# Margin comments on random boundary planes

**The result under comment.** Boundary planes at uncorrelated positions $x_n$, with mean spacing $D$, act on free electrons of mass $m$ through $V=\sum_n S\,\delta(x-x_n)$. To lowest order in $S$ they reverse $k_x$ at the rate

$$W(k_x)=\frac{mS^2}{\hbar^3D|k_x|},$$

and the scattering parameter for current along $x$ is

$$\alpha=2\,\frac{\lambda}{D}\left(\frac{mS}{\hbar^2k_F}\right)^2 .$$

**Conventions.** The Fermi surface is a sphere of radius $k_F$ and the electrons are degenerate. All other scattering has one relaxation time $\tau$ and mean free path $\lambda=\hbar k_F\tau/m$. With $u=|k_x|/k_F$, the parameter $\alpha$ is defined by the total relaxation rate $(1+\alpha/u)/\tau$. Interference between successive scattering events is left out.

## Comments on the derivation

**Beside "uncorrelated".** Put $N=L/D$ planes into a periodic length $L$. For a change $q=k_x-k_x'$ the squared matrix element is

$$|V_{k'k}|^2=\frac{S^2}{L^2}\Big|\sum_n e^{iqx_n}\Big|^2 .$$

The diagonal terms of the double sum give $N$. Each cross term averages to zero, because $q$ is a nonzero multiple of $2\pi/L$ and each position is uniformly distributed. Hence $\langle|V_{k'k}|^2\rangle=S^2/(LD)$: strengths squared add, amplitudes do not. The case $q=0$ leaves the state unchanged; its matrix element $S/D$ is a common energy shift.

**Beside "reverse $k_x$".** The planes are uniform along $y$ and $z$, so $k_y$ and $k_z$ are conserved. Energy conservation then leaves $k_x'=\pm k_x$, and the changed state is $-k_x$. The sum over final states is therefore one-dimensional:

$$W=\frac{2\pi}{\hbar}\,\frac{S^2}{LD}\,\frac{L}{2\pi}\,\frac{m}{\hbar^2|k_x|}=\frac{mS^2}{\hbar^3D|k_x|}.$$

The last factor before the result is $|dE/dk_x'|^{-1}$ at the single point $k_x'=-k_x$.

A second route gives the same rate. Matching the wave function at one delta plane gives the reflection probability

$$\mathcal R=\frac{\beta^2}{1+\beta^2},\qquad \beta=\frac{mS}{\hbar^2|k_x|}.$$

An electron meets planes at the rate $\hbar|k_x|/(mD)$. Multiplying by $\beta^2$, the lowest order of $\mathcal R$, returns $W$.

**Beside "twice".** Let $f_\pm$ be the occupations of $\pm k_x$ at equal $k_y,k_z$. The Pauli factors cancel, since $f_+(1-f_-)-f_-(1-f_+)=f_+-f_-$. Thus

$$\dot f_+=-W(f_+-f_-),\qquad \dot f_-=+W(f_+-f_-).$$

The difference $f_+-f_-$, which carries the current along $x$, decays at $2W$. One reversal removes an electron from one side and adds it to the other.

**Beside "$\alpha$".** Setting $2W\tau=\alpha/u$ and inserting $\tau=m\lambda/(\hbar k_F)$ gives the stated $\alpha$. The length $\lambda$ enters because $\alpha$ compares boundary scattering with the background. The rate $W$ itself contains no $\lambda$.

**From $\alpha$ to resistivity.** Each part of the Fermi sphere contributes in proportion to $u^2$ times its relaxation time. Relative to the conductivity $\sigma_0=1/\rho_0$ without planes,

$$\frac{\sigma_{xx}}{\sigma_0}=3\int_0^1\frac{u^3\,du}{u+\alpha}
=1-\frac{3\alpha}{2}+3\alpha^2-3\alpha^3\ln\!\left(1+\frac1\alpha\right).$$

Define the excess $X=\rho_{xx}/\rho_0-1$. Subtracting the integral from 1 and dividing by it gives

$$\frac{X}{\alpha}=\frac{\int_0^1 u^2/(u+\alpha)\,du}{\int_0^1 u^3/(u+\alpha)\,du}.$$

This is the mean of $1/u$ with weight $u^3/(u+\alpha)$, the distribution of the current over $u$. When $\alpha$ grows to $\alpha'$, the weight is multiplied by $(u+\alpha)/(u+\alpha')$, which increases with $u$. The current moves toward larger $u$, and the mean of $1/u$ falls. Its limits are $3/2$ for $\alpha\to0$ and $4/3$ for $\alpha\to\infty$, so

$$\frac43\,\alpha<X<\frac32\,\alpha .$$

These bounds turn a change of $\alpha$ into a prediction for the resistivity before any integral is evaluated.

## The question

A model columnar metal film has upright boundary planes normal to $x$, at a mean spacing of 30 nm. The assumed parameters are $k_F=$ 13 nm⁻¹, $\lambda=$ 40 nm, $S=$ 0.1 eV nm and the free-electron mass. The current flows along $x$.

One condition is changed at a time, and the others keep their values:

1. $S$ is doubled, or its sign is reversed.
2. The mean spacing $D$ is doubled.
3. The background mean free path $\lambda$ is halved.
4. The current is turned within the film, away from the plane normal.
5. Each plane is split into two planes of strength $S/2$.

In which direction does the excess resistivity move, and by what factor?

**Starting point.** The dimensionless strength $g=mS/(\hbar^2k_F)$ is 0.101. This gives $\alpha=$ 0.0272 and an excess $X$ of 4.03 %.

## Comments on the answers

**1. A stronger plane.**

*Reasoning.* The matrix element is squared, so doubling $S$ makes $\alpha$ four times as large. The excess rises by less than a factor 4, because the current withdraws from the electrons with small $u$. The bounds on $X/\alpha$ place the factor between $32/9$ and $4$. Reversing the sign of $S$ turns barriers into wells and leaves $\alpha$ and $X$ unchanged.

*Calculation.* The new parameter is $\alpha=$ 0.109, and the excess is 15.8 %. The factor is 3.92.

*A gap at grazing motion.* Since $\beta=g/u$, the lowest-order reflection probability $\beta^2$ exceeds 1 for $u<g$. These electrons carry the fraction $g^3=$ 0.00103 of the current when there are no planes. The repair is to use $\mathcal R$ in place of $\beta^2$, with successive encounters still treated as independent. The relaxation rate then becomes

$$\frac1\tau\left[1+2\,\frac{\lambda}{D}\,\frac{u\,g^2}{u^2+g^2}\right].$$

The excess becomes 3.86 % before the doubling and 14.0 % after it, a factor of 3.63. The sign of the response stays the same, and its size is smaller than the golden-rule value.

The two excesses nearly coincide for weak planes and separate as $S$ grows, with the lowest-order curve above the one for the full reflection probability. Both are plotted against $S$ for current along the plane normal, with $D=$ 30 nm, $\lambda=$ 40 nm and $k_F=$ 13 nm⁻¹ held fixed.

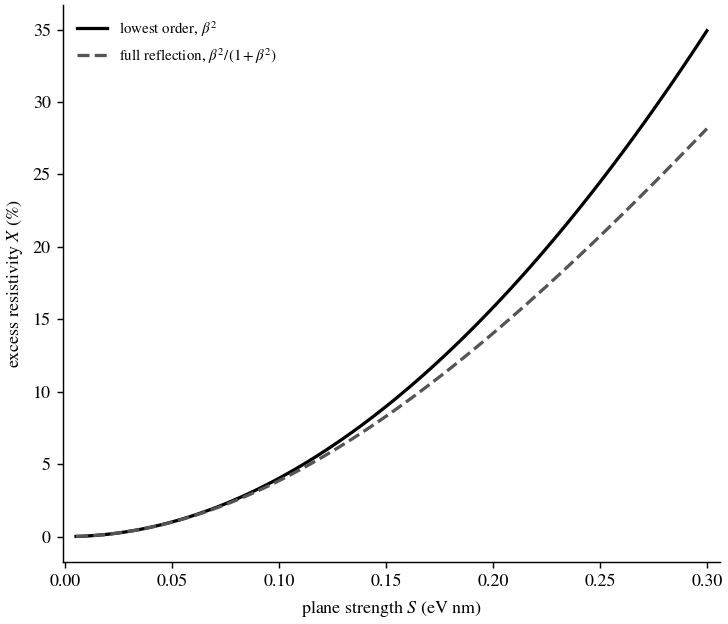

**2. Wider spacing.**

*Reasoning.* Doubling $D$ halves the number of planes met per unit length. Each plane keeps its strength, so $W$ and $\alpha$ are halved. The excess falls, but slightly more than half of it remains: with weaker boundary scattering, the electrons with small $u$ regain part of their share of the current. The factor lies between $1/2$ and $9/16$.

*Calculation.* At a spacing of 60 nm, $\alpha=$ 0.0136 and the excess is 2.03 %. The factor is 0.5024.

**3. A shorter background mean free path.**

*Reasoning.* The parameter $\alpha$ is halved, which could be misread as weaker boundaries. Yet $W$ has not changed. At fixed electron density and mass, $\rho_0$ is proportional to $1/\lambda$ and doubles. Two excesses must therefore be kept apart:

- The relative excess $X$ falls by a factor between $1/2$ and $9/16$, as in case 2.
- The added resistivity $\rho_0X$ changes by twice that factor, which lies between $1$ and $9/8$. It rises.

The rise comes from the distribution of the current. A stronger background makes the total relaxation time depend less on $u$, so electrons with small $u$, which the planes reverse at the highest rate, carry a larger share.

*Calculation.* The relative excess becomes 2.03 %. The added resistivity is multiplied by 1.0048. The total resistivity is multiplied by 1.961, less than 2, because the relative excess has fallen.

**4. A turned current.**

*Reasoning.* For a field along $y$, parallel to the planes, the deviation from equilibrium is proportional to $k_y$ and equal at $k_x$ and $-k_x$. Reversals still occur at the rate $W$, but they exchange equal occupations. The excess is zero. Between the two directions it must fall from $X$ to zero.

*Calculation.* Reflection symmetry removes the off-diagonal elements, so the resistivity tensor in the film plane has the elements $\rho_0(1+X)$ and $\rho_0$. For a current at angle $\theta$ to the plane normal,

$$\frac{\rho(\theta)}{\rho_0}=(1+X)\cos^2\theta+\sin^2\theta=1+X\cos^2\theta .$$

At $\theta=\pi/3$ the excess is one quarter of its starting value, 1.01 %. At $\theta=\pi/2$ it vanishes. A reversal rate becomes a resistivity when the reversed component of velocity carries current.

**5. A split plane.**

*Reasoning.* Let the two halves stand a fixed distance $b$ apart, while different pairs remain uncorrelated at mean spacing $D$. Within a pair the amplitudes add before squaring. For reversal, $q=2k_x$, and the rate acquires the factor

$$\left|\frac{1+e^{2ik_xb}}{2}\right|^2=\cos^2(k_xb)\le1 .$$

The excess falls. If $k_Fb$ is large, the factor oscillates many times over the Fermi sphere and averages to nearly one half.

*Calculation.* To first order in $\alpha$, with $Q=k_Fb$, the excess is multiplied by

$$P=2\int_0^1u\cos^2(Qu)\,du=\frac12+\frac{\sin2Q}{2Q}+\frac{\cos2Q-1}{4Q^2}.$$

Its distance from one half is at most $1/(2Q)+1/(2Q^2)$. For an assumed separation of 1 nm, $Q=$ 13, this bound is 0.041 and $P=$ 0.529. The conductivity integral with $\alpha\cos^2(Qu)$ in place of $\alpha$ gives an excess of 2.12 %, a factor of 0.526.

As $b\to0$, $P\to1$ and the original plane returns. For $Q\to\infty$, $P\to1/2$: two independent planes of strength $S/2$ contribute $2(S/2)^2=S^2/2$. The word "uncorrelated" thus fixes the numerical size of $\alpha$, since it decides whether amplitudes or their squares are added.